FREQUENCY RESPONSE OF A SEGMENTED MACH-ZEHNDER MODULATOR

1. Modulator, drive and conventions

Phase-shifter length L, cut into N equal segments that abut, each of length ℓ = L/N. Segments are numbered k = 0, 1, …, N−1 along the light path.

Symbols:
- v: group velocity of the light, the same in both arms and without dispersion
- τ = ℓ/v: optical transit time of one segment
- V(t): small drive signal, t being clock time
- δ: drive-delay error per step
- β: phase difference between the arms gained per unit length and per volt
- ω = 2πf; complex amplitudes multiply exp(+iωt)

Each segment is lumped: its voltage is uniform along ℓ. Segment k receives the common signal after a delay k(τ + δ):

V_k(t) = V(t − k(τ + δ)).

With δ = 0 the drive keeps step with the light. With δ > 0 each segment after the first is driven later than it should be, by δ more than the segment before it.

The interferometer is biased at quadrature. For input power P₀ and no loss, the output power is

P = (P₀/2)(1 + sin Δφ),

where Δφ is the phase difference produced by the drive. To first order in Δφ the power changes by (P₀/2)Δφ, so the response of P is the response of Δφ at the end of the last segment.

A constant voltage V₀ gives Δφ = NβℓV₀. The response H(f) is the complex amplitude of Δφ at the output for a drive of amplitude V₀, divided by NβℓV₀. Hence H(0) = 1.

The photocurrent of a linear detector is proportional to P, and its electrical power to |H|². The bandwidth is the lowest f at which |H|² = 1/2, that is |H| = 1/√2.

2. Result

|H(f)| = |sin(πfτ)/(πfτ)| · |sin(Nπfδ)/(N sin(πfδ))|.

Where a denominator vanishes, the factor takes its limiting magnitude, 1.

With perfect delays (δ = 0) the walk-off bandwidth is 0.443/τ. This is N times the bandwidth of one lumped electrode of the same total length L.

3. Route 1: march a sinusoid through the segments

Step 1. Follow a slice of light. It moves at v and gains phase difference βV_k per unit length in segment k. Therefore

∂Δφ/∂z + (1/v) ∂Δφ/∂t = βV_k(t).

Step 2. Insert V(t) = V₀ exp(iωt) and Δφ = Φ(z) exp(iωt). In segment k

dΦ/dz + (iω/v)Φ = βV₀ exp[−iωk(τ + δ)].

Step 3. Integrate across the segment. With Φ_k the amplitude at its entrance and s the time a slice has spent in it,

Φ_(k+1) = Φ_k exp(−iωτ) + βℓV₀ S exp[−iωk(τ + δ)],

S = (1/τ) ∫₀^τ exp[−iω(τ − s)] ds
  = [1 − exp(−iωτ)]/(iωτ)
  = exp(−iωτ/2) · sin(ωτ/2)/(ωτ/2).

Step 4. Remove the optical delay by writing Φ_k = A_k exp(−iωkτ). Division by exp[−iω(k+1)τ] gives

A_(k+1) = A_k + βℓV₀ S exp(iωτ) exp(−iωkδ), A₀ = 0.

The transit time has left the k-dependent phase; δ remains.

Step 5. Add the N increments as a geometric series:

Σ exp(−iωkδ) = [1 − exp(−iNωδ)]/[1 − exp(−iωδ)]
 = exp[−i(N−1)ωδ/2] · sin(Nωδ/2)/sin(ωδ/2).

Step 6. Restore the factor exp(−iωNτ) and divide by NβℓV₀:

H = exp{−iω[(N − 1/2)τ + (N−1)δ/2]} · [sin(ωτ/2)/(ωτ/2)] · [sin(Nωδ/2)/(N sin(ωδ/2))].

The exponential has magnitude 1. With ω = 2πf the magnitude is the stated result.

Step 7. Bandwidth for δ = 0. The second factor is 1. With x = πfτ the condition is

sin x / x = 1/√2.

On 0 < x < π the function x cot x has derivative (sin x cos x − x)/sin²x. This is negative because sin 2x < 2x. Since x cot x tends to 1 at x = 0, it is below 1 on the interval, and

d ln(sin x / x)/dx = (x cot x − 1)/x < 0.

So sin x / x falls steadily from 1 to 0 and crosses 1/√2 once. For x ≥ π its magnitude is at most 1/π, which is below 1/√2. The root is x = 1.392, hence f = x/(πτ) = 0.443/τ.

Step 8. One lumped electrode of length L is the case N = 1 with transit time Nτ. Its bandwidth is 0.443/(Nτ), smaller by the factor N.

4. Route 2: response to a pulse, read as a distribution of arrival times

Step 1. Let the common signal be an ideal short pulse at t = 0 with area A, in volt seconds. Segment k feels it at t = k(τ + δ). At that instant every slice inside the segment gains the same phase difference βvA.

Step 2. Find when these slices leave the modulator. A slice that still has a time p to spend in segment k, 0 < p < τ, must then cross N − 1 − k further segments. Its exit time is

t = k(τ + δ) + p + (N − 1 − k)τ = (N − 1)τ + kδ + p.

The output phase is a sum of N rectangles of equal height and width τ, with starting times spaced by δ. Where they overlap, they add.

Step 3. Divide by the total area NβℓA. The normalised pulse response h(t) is non-negative and has unit area. It is therefore the probability density of the exit time when k is drawn uniformly from 0, …, N−1 and p uniformly from 0 to τ, independently.

Step 4. Linearity and time invariance give H(f) = ∫ h(t) exp(−iωt) dt. Since h is real,

|H|² = (∫ h cos ωt dt)² + (∫ h sin ωt dt)² = ∬ h(t) h(t′) cos ω(t − t′) dt dt′.

This is the mean of cos ω(t − t′) over two independent draws. The common delay (N − 1)τ cancels:

t − t′ = mδ + q, m = k − k′, q = p − p′.

Step 5. Expand cos(ωmδ + ωq). The product of sines averages to zero, because m and q are independent and each is distributed symmetrically about zero. What remains is

|H|² = ⟨cos ωq⟩ · ⟨cos ωmδ⟩.

Step 6. The difference q of two uniform draws has the triangular density (1 − |q|/τ)/τ. One integration by parts gives

⟨cos ωq⟩ = (2/τ) ∫₀^τ (1 − q/τ) cos ωq dq
 = 2(1 − cos ωτ)/(ωτ)²
 = [sin(ωτ/2)/(ωτ/2)]².

Step 7. The difference m occurs with probability w_m/N², where w_m = N − |m| for |m| ≤ N and w_m = 0 beyond. Put θ = ωδ and F = Σ w_m cos mθ. Multiply by 2 − 2 cos θ, use 2 cos θ cos mθ = cos(m+1)θ + cos(m−1)θ, and shift the summation index:

(2 − 2 cos θ)F = Σ (2w_m − w_(m+1) − w_(m−1)) cos mθ.

The bracket vanishes where w_m is locally a straight line. It equals 2 at m = 0 and −1 at m = ±N. Thus

(2 − 2 cos θ)F = 2 − 2 cos Nθ,

⟨cos ωmδ⟩ = F/N² = [sin(Nωδ/2)/(N sin(ωδ/2))]².

Step 8. Multiply the two means and take the square root. This is the stated result.

Step 9. Bandwidth for δ = 0. With y = ωτ, setting the first mean to 1/2 gives

g(y) = 1 − cos y − y²/4 = 0.

For y > √8 the last term exceeds 2 and there is no root. On 0 < y ≤ √8, which lies below π, g′ = sin y − y/2 is concave, starts at zero, turns positive and then negative. So g rises from zero and then falls. At y = √8 it equals −1 − cos √8 < 0, so there is one root, y = 2.783. Then f = y/(2πτ) = 0.443/τ.

Step 10. One lumped electrode feels the pulse everywhere at once. That is δ = −τ: the N rectangles then lie end to end and form one rectangle of width Nτ. Replacing τ by Nτ in Step 9 divides the bandwidth by N.

5. What each route assumes

Both routes:
- Δφ is small enough for first order, and the bias is at quadrature.
- Phase gain is linear in voltage; the drive modulates phase and not loss.
- The voltage is uniform within a segment and equal in amplitude for all segments.
- Segments have equal length, and both arms have equal group velocity without dispersion.
- The delay error grows by the same δ at each step.
- H contains no driver or junction response. If each segment has the same linear electrical response D(f), linearity makes the total response D(f)H(f).

Route 1 in particular:
- The drive is a steady sinusoid, so each segment is described by one complex amplitude.
- The constant step δ makes the increments a geometric series.
- The phase of H is retained. Where the two real factors are positive, the modulation delay is (N − 1/2)τ + (N−1)δ/2.

Route 2 in particular:
- The system is linear and time invariant, so the pulse response determines H. The area A cancels and can be chosen small enough for first order.
- Equal segments with equal gain make h a probability density in which k and p are independent.
- The phase of H is dropped at Step 4.
- The constant step δ enters at Step 7. For arbitrary delay errors e_k, Steps 1 to 6 hold with e_k in place of kδ, and the second factor of |H|² becomes (1/N²) Σ_k Σ_l cos ω(e_k − e_l).

6. Model device: 3 mm in 6 segments

Take a model silicon modulator with L = 3 mm, N = 6 and an assumed group index n_g = 3.8. Then ℓ = 0.500 mm and

τ = n_gℓ/c = 6.34 ps.

Bandwidths set by walk-off:
- one lumped electrode of length L: 11.6 GHz
- 6 segments, δ = 0: 69.9 GHz
- 6 segments, assumed error δ = 1 ps per step: 52.0 GHz

The last value is the root of the full product set equal to 1/√2. It is the lowest root, for the following reason. In this device Nδ < τ, so below f = 1/τ both arguments πfτ and Nπfδ stay between 0 and π. There the first factor falls, by Route 1, Step 7. With x = πfδ the second factor has logarithmic derivative (Nx cot Nx − x cot x)/x, which is negative because x cot x falls.

The response of the single electrode drops through 1/√2 far earlier than either segmented response, and the delay error gives back part of the bandwidth gained by segmentation. Plotted is |H| against f for the model device, with L = 3 mm and n_g = 3.8 held fixed: one lumped electrode, and 6 segments with δ = 0 and with δ = 1 ps. The horizontal line marks 1/√2, and each curve first meets it at the bandwidth listed above.

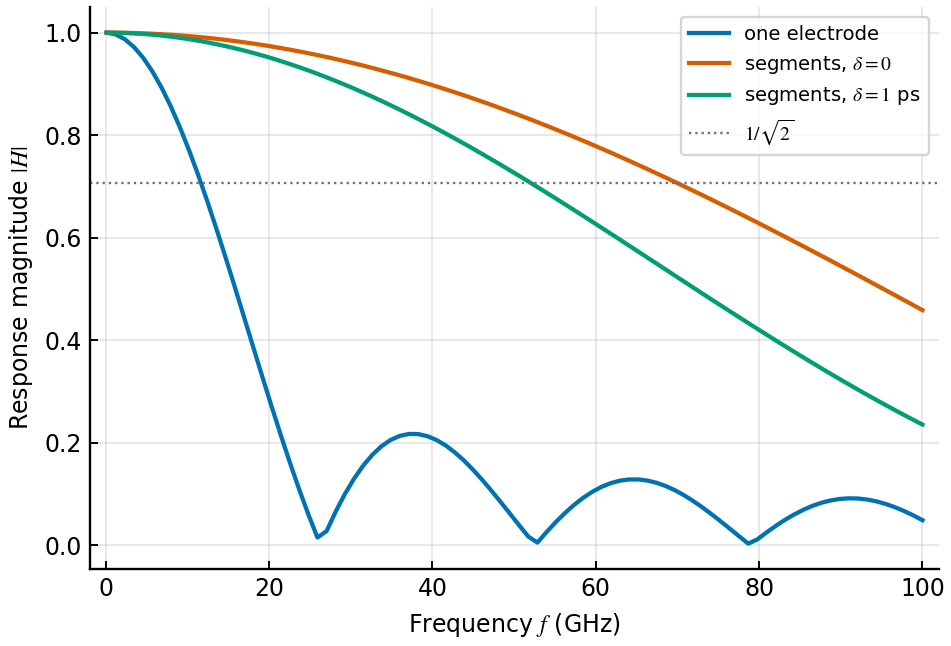

Values of |H|:

f (GHz) | one electrode | segments, δ = 0 | segments, δ = 1 ps
20 | 0.286 | 0.974 | 0.952
40 | 0.209 | 0.898 | 0.817
60 | 0.108 | 0.779 | 0.627

7. Delay budget

Expand the mean in Route 2, Step 4, to second order in ω. The mean of (t − t′)² is twice the variance of the exit time, so

|H|² = 1 − ω²[τ² + (N² − 1)δ²]/12 + terms of order ω⁴.

Here τ²/12 is the variance of p and (N² − 1)δ²/12 that of kδ. The two contributions are equal at |δ| = τ/√(N² − 1), which is 1.07 ps in the model device.

For a required bandwidth of 60 GHz, set f = 60 GHz in the full product and solve |H| = 1/√2 for δ on the main lobe, 0 < Nπfδ < π. The largest permitted error is |δ| = 0.675 ps per step. Between the first and last segment this accumulates to 3.37 ps.

8. Problem: one late segment

One segment is driven late by e; the other N − 1 have perfect delays. Find |H|.

Solution. The sum of delay phasors is N − 1 + exp(−iωe), whichever segment is late. Its squared magnitude divided by N² is

[(N−1)² + 1 + 2(N−1) cos ωe]/N² = 1 − 4(N−1) sin²(πfe)/N².

Therefore

|H| = |sin(πfτ)/(πfτ)| · √[1 − 4(N−1) sin²(πfe)/N²].

For the model device with an assumed e = 5 ps, at f = 40 GHz, the square root is 0.899 and |H| = 0.807.